## Appendix: Scheil profile and the crystal yield within a resistivity window

A crystal pulled from a doped melt changes its dopant concentration along its length, and its resistivity changes with it. The axial profile is derived here from a dopant balance. The profile then gives the largest fraction of the charge that can be frozen into crystal inside a prescribed resistivity window.

### 1. Premises and conventions

The growth process obeys five premises.

1. The charge of total mass $M_0$ is fully molten at the start, and its dopant is evenly distributed. No mass is added during growth, and no silicon or dopant leaves except into the crystal.
2. The melt is completely mixed at all times, so its composition at the growth front equals its mean composition.
3. Dopant atoms do not diffuse in the solid. Each slice keeps the composition with which it froze.
4. The segregation coefficient $k$ is constant, with $0<k<1$.
5. The growth front is plane and perpendicular to the crystal axis, so that each cross section froze at one instant.

The solidified fraction $g$ is the crystal mass divided by $M_0$. It runs from $g=0$ at the seed end towards $g=1$. Dopant contents are counted per unit mass: $w_s$ is the number of dopant atoms per unit mass of the solid freezing at $g$, and $w_l$ is the number per unit mass of the melt at that instant. The segregation coefficient is defined with these quantities,

$$k=\frac{w_s}{w_l}. \tag{1}$$

Counting per unit mass removes the density difference between melt and solid from the balance, because mass is conserved on freezing whereas volume need not be.

The electrical part rests on three further premises. The solid has a uniform mass density $d_s$ at the temperature of the resistivity measurement. Every dopant atom is an ionised donor that supplies one conduction electron, with no other dopant present and with the contribution of holes set to zero. The electron mobility $\mu$ is the same at every position in the crystal.

### 2. The dopant balance

Let $N(g)$ be the number of dopant atoms in the melt when the fraction $g$ has solidified. The melt then has the mass $M_0(1-g)$, so that

$$w_l(g)=\frac{N(g)}{M_0(1-g)}. \tag{2}$$

While the solidified fraction grows from $g$ to $g+\Delta g$, the crystal gains the mass $M_0\,\Delta g$. By premise 1 the dopant lost by the melt is the dopant built into this new solid:

$$N(g)-N(g+\Delta g)=M_0\int_g^{g+\Delta g} w_s(g')\,dg'.$$

By premise 3 none of the solid frozen earlier takes part in this exchange. Division by $\Delta g$ and the limit $\Delta g\to 0$ give

$$\frac{dN}{dg}=-M_0\,w_s(g). \tag{3}$$

Premise 2 allows the mean melt content of equation (2) to be used at the front. Equation (1) then gives

$$w_s=k\,w_l=\frac{k\,N}{M_0(1-g)},$$

and equation (3) becomes a closed equation for $N$:

$$\frac{dN}{dg}=-\frac{k\,N}{1-g}. \tag{4}$$

### 3. Integration

The initial value is $N(0)=N_0=w_0M_0$, where $w_0$ is the dopant content of the charge. Since $N_0>0$, equation (4) can be separated:

$$\int_{N_0}^{N}\frac{dN'}{N'}=-k\int_0^g\frac{dg'}{1-g'}.$$

The left side is $\ln(N/N_0)$. The integral on the right is $-\ln(1-g)$, so the right side is $k\ln(1-g)$. Therefore

$$N(g)=N_0(1-g)^k. \tag{5}$$

Inserting this in equation (2) gives the melt content,

$$w_l(g)=w_0(1-g)^{k-1}, \tag{6}$$

and equation (1) gives the content of the solid,

$$w_s(g)=k\,w_0(1-g)^{k-1}. \tag{7}$$

For $k<1$ the exponent $k-1$ is negative. Both contents therefore rise as solidification proceeds: the solid accepts less dopant per unit mass than the melt contains, and the remainder enriches a shrinking melt.

Equation (7) can be checked against conservation of dopant. The crystal grown up to $g$ contains

$$M_0\int_0^g w_s(g')\,dg'=kN_0\int_{1-g}^{1}u^{k-1}\,du=N_0\left[1-(1-g)^k\right], \tag{8}$$

where $u=1-g'$. Adding the melt's share from equation (5) gives $N_0$ for every $g$. The profile diverges as $g\to1$, but the integral in equation (8) converges to $N_0$ because $k>0$.

### 4. From dopant content to resistivity

The number of dopant atoms per unit volume of solid is $C_s=d_sw_s$. Define $C_0=d_sw_0$, which is the volume concentration that a solid of density $d_s$ would have if its dopant content equalled that of the charge. Multiplying equation (7) by $d_s$ gives the Scheil profile

$$C_s(g)=k\,C_0(1-g)^{k-1}. \tag{9}$$

The definition of $C_0$ matters when concentrations are quoted per volume of melt. If the melt has density $d_l$, its volume concentration is $C_l=d_lw_l$, and

$$\frac{C_s}{C_l}=k\,\frac{d_s}{d_l}.$$

This volume-based ratio differs from $k$ when the densities differ. The exponent in equation (9) still contains the mass-based $k$, because it came from the mass balance.

Under the electrical premises the electron density equals $C_s$. With the elementary charge $q$, the resistivity is

$$\rho(g)=\frac{1}{q\,\mu\,C_s(g)}. \tag{10}$$

Let $\rho_s=\rho(0)=1/(q\mu kC_0)$ be the resistivity at the seed end. The factors $q$, $\mu$, $k$ and $C_0$ cancel in the ratio of resistivities, which leaves

$$\rho(g)=\rho_s(1-g)^{1-k}. \tag{11}$$

Since $1-k>0$, the resistivity falls strictly from $\rho_s$ towards zero as $g$ goes from 0 to 1.

### 5. The fraction solidified before the resistivity leaves the window

A fall by a factor $R>1$ means that the resistivity has reached $\rho_s/R$. Because equation (11) is continuous and strictly decreasing, this happens at one value $g_R$, given by

$$(1-g_R)^{1-k}=\frac1R.$$

Both sides are positive, so they may be raised to the power $1/(1-k)$. The result is

$$\boxed{\,g_R=1-R^{-1/(1-k)}\,} \tag{12}$$

The charge concentration and the mobility do not appear. They set the level of the resistivity, whereas $g_R$ depends on its relative change.

By premise 5, $g_R$ also determines where the crystal is to be cut. If the cross section is constant from the seed end, the crystal length is proportional to $g$, and the cut lies at the length reached when the mass $g_RM_0$ has frozen.

### 6. Why the seed end should lie at the upper limit

A specification prescribes an interval $\rho_{\min}\le\rho\le\rho_{\max}$ with $\rho_{\max}/\rho_{\min}=R$. The grower can choose $\rho_s$ through the charge concentration. The following argument shows that equation (12) is the largest yield that this choice can give.

Write $p=1/(1-k)$, $x=\rho_s/\rho_{\max}$ and $u=1-g$. By equation (11), a slice lies within specification when

$$\rho_{\min}\le\rho_su^{1-k}\le\rho_{\max}.$$

Dividing by $\rho_s$ and raising to the power $p$ gives

$$(Rx)^{-p}\le u\le x^{-p}.$$

In addition $u\le1$, because growth starts at $u=1$. The accepted fraction $Y$ of the charge is the length of the allowed interval of $u$:

$$Y(x)=\begin{cases}0, & x<1/R,\\[2pt] 1-(Rx)^{-p}, & 1/R\le x\le1,\\[2pt] x^{-p}\left(1-R^{-p}\right), & x\ge1.\end{cases} \tag{13}$$

The second branch increases with $x$, and the third decreases. They meet at $x=1$, where $Y=1-R^{-p}=g_R$. The maximum yield is therefore obtained with $\rho_s=\rho_{\max}$. Equation (10) at $g=0$ then fixes the required charge concentration:

$$C_0=\frac{1}{k\,q\,\mu\,\rho_{\max}}. \tag{14}$$

The two sides of the maximum correspond to two kinds of loss. For $1/R<x<1$ the crystal starts inside the window and reaches the lower limit before the fraction $g_R$ has frozen. For $x>1$ its first part lies above the window and is rejected.

The plot below shows the yield of equation (13) against $x$ for three assumed values of $k$, with the window ratio held at $R=$ 1.5. Every curve has its maximum at $x=1$, where the two kinds of loss meet. The maximum is higher for larger $k$, but for the largest $k$ shown the yield also falls most steeply once the seed end lies above the window.

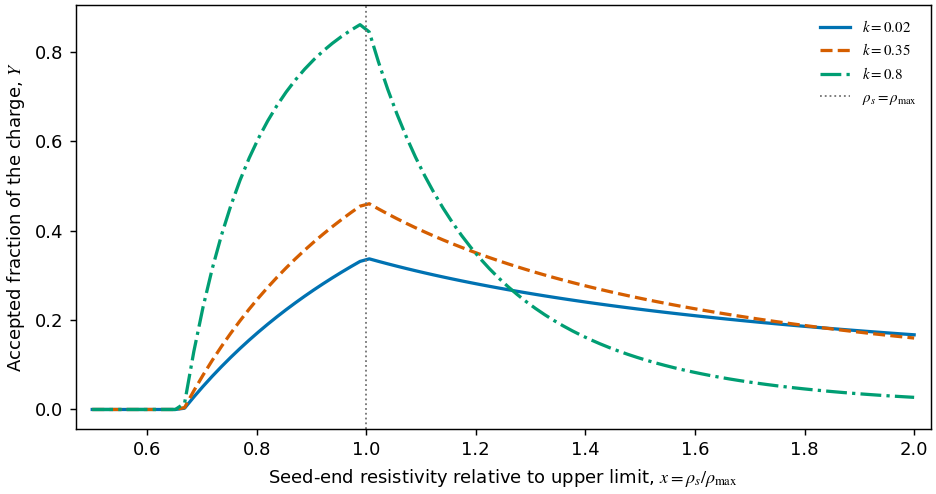

### 7. A crown that is discarded

Suppose that the crystal widens from the seed to its full diameter while the fraction $g_1$ freezes, and that this crown is discarded whatever its resistivity. For the remaining body, equation (11) gives

$$\frac{\rho(g)}{\rho(g_1)}=\left(\frac{1-g}{1-g_1}\right)^{1-k}.$$

This has the form of equation (11), with the melt mass at the start of the body, $M_0(1-g_1)$, in place of $M_0$. The argument of Section 6 therefore applies to the body. Its yield is greatest when $\rho(g_1)=\rho_{\max}$, and the accepted fraction of the original charge is

$$Y_{\text{body}}=(1-g_1)\left[1-R^{-1/(1-k)}\right]. \tag{15}$$

The crown thus lowers the best yield by the factor $1-g_1$. The seed end must then have a resistivity above $\rho_{\max}$, by the factor $(1-g_1)^{-(1-k)}$.

### 8. Dependence on the segregation coefficient

Differentiation of equation (12) at fixed $R$ gives

$$\frac{\partial g_R}{\partial k}=\frac{\ln R}{(1-k)^2}\,R^{-1/(1-k)}. \tag{16}$$

This is positive for $R>1$, so the yield increases with $k$ throughout $0<k<1$. Its limits are

$$\lim_{k\to0}g_R=1-\frac1R,\qquad \lim_{k\to1^-}g_R=1. \tag{17}$$

The first limit has a direct meaning. When the crystal takes up a vanishing share of the dopant, the number of dopant atoms in the melt stays constant. The melt content then grows as $1/(1-g)$ and reaches $R$ times its initial value when the melt mass has shrunk to $M_0/R$. For every $k$ between 0 and 1, the yield exceeds this limiting value.

### 9. Dopant budget and recharging

At the end of the accepted part, equation (12) gives $1-g_R=R^{-1/(1-k)}$. Equation (8) then gives the share of the dopant that has entered the crystal:

$$f=1-(1-g_R)^k=1-R^{-k/(1-k)}. \tag{18}$$

Dividing the dopant share by the mass share gives the mean concentration in the accepted crystal,

$$\overline C_s=C_0\,\frac{f}{g_R}=C_0\,\frac{1-R^{-k/(1-k)}}{1-R^{-1/(1-k)}}. \tag{19}$$

The remaining melt has the content $w_l=Rw_0$ by equation (6). To restore the original charge, the mass $g_RM_0$ must be added, and this addition must contain $fN_0$ dopant atoms. After it has melted and mixed, the total mass is again $M_0$ and the dopant number is again $N_0$. A second crystal grown under the same premises then has the profile of equation (9) once more.

### 10. Numerical illustration: a model of antimony-doped silicon

Consider a silicon charge of 100 kg with antimony as the donor. The resistivity may fall by a factor $R=$ 1.5 from an upper limit of 0.03 Ω cm, so the lower limit is 0.0200 Ω cm. The model uses an assumed segregation coefficient $k=$ 0.02 and an assumed constant electron mobility of 200 cm$^2$/(V s). No crown is discarded, and the seed end is placed at the upper resistivity limit.

The exponent in equation (12) has the magnitude $1/(1-k)=$ 1.020. Hence

$$g_R=1-R^{-1/(1-k)},$$

which evaluates to 0.339. The accepted crystal has a mass of 33.9 kg, and 66.1 kg of melt remains. The limit $k\to0$ in equation (17) would give a yield of 0.333.

Equation (10) requires a donor concentration of 1.04 × 10¹⁸ cm$^{-3}$ at the seed end. By equation (14), the corresponding charge concentration is $C_0=$ 5.20 × 10¹⁹ cm$^{-3}$. Equations (9) and (11) give the following profile at the two ends of the accepted crystal and at half its mass.

| Position | $g$ | $C_s$ (cm$^{-3}$) | $\rho$ (Ω cm) |
|---|---:|---:|---:|
| Seed end | 0 | 1.04 × 10¹⁸ | 0.03 |
| Half of accepted mass | 0.169 | 1.25 × 10¹⁸ | 0.0250 |
| Cut | 0.339 | 1.56 × 10¹⁸ | 0.0200 |

By equation (18), the accepted crystal contains 0.824 percent of the dopant. Its mean donor concentration from equation (19) is 1.27 × 10¹⁸ cm$^{-3}$. For this model, the crystal yield within the resistivity window is therefore 33.9 percent of the charge mass.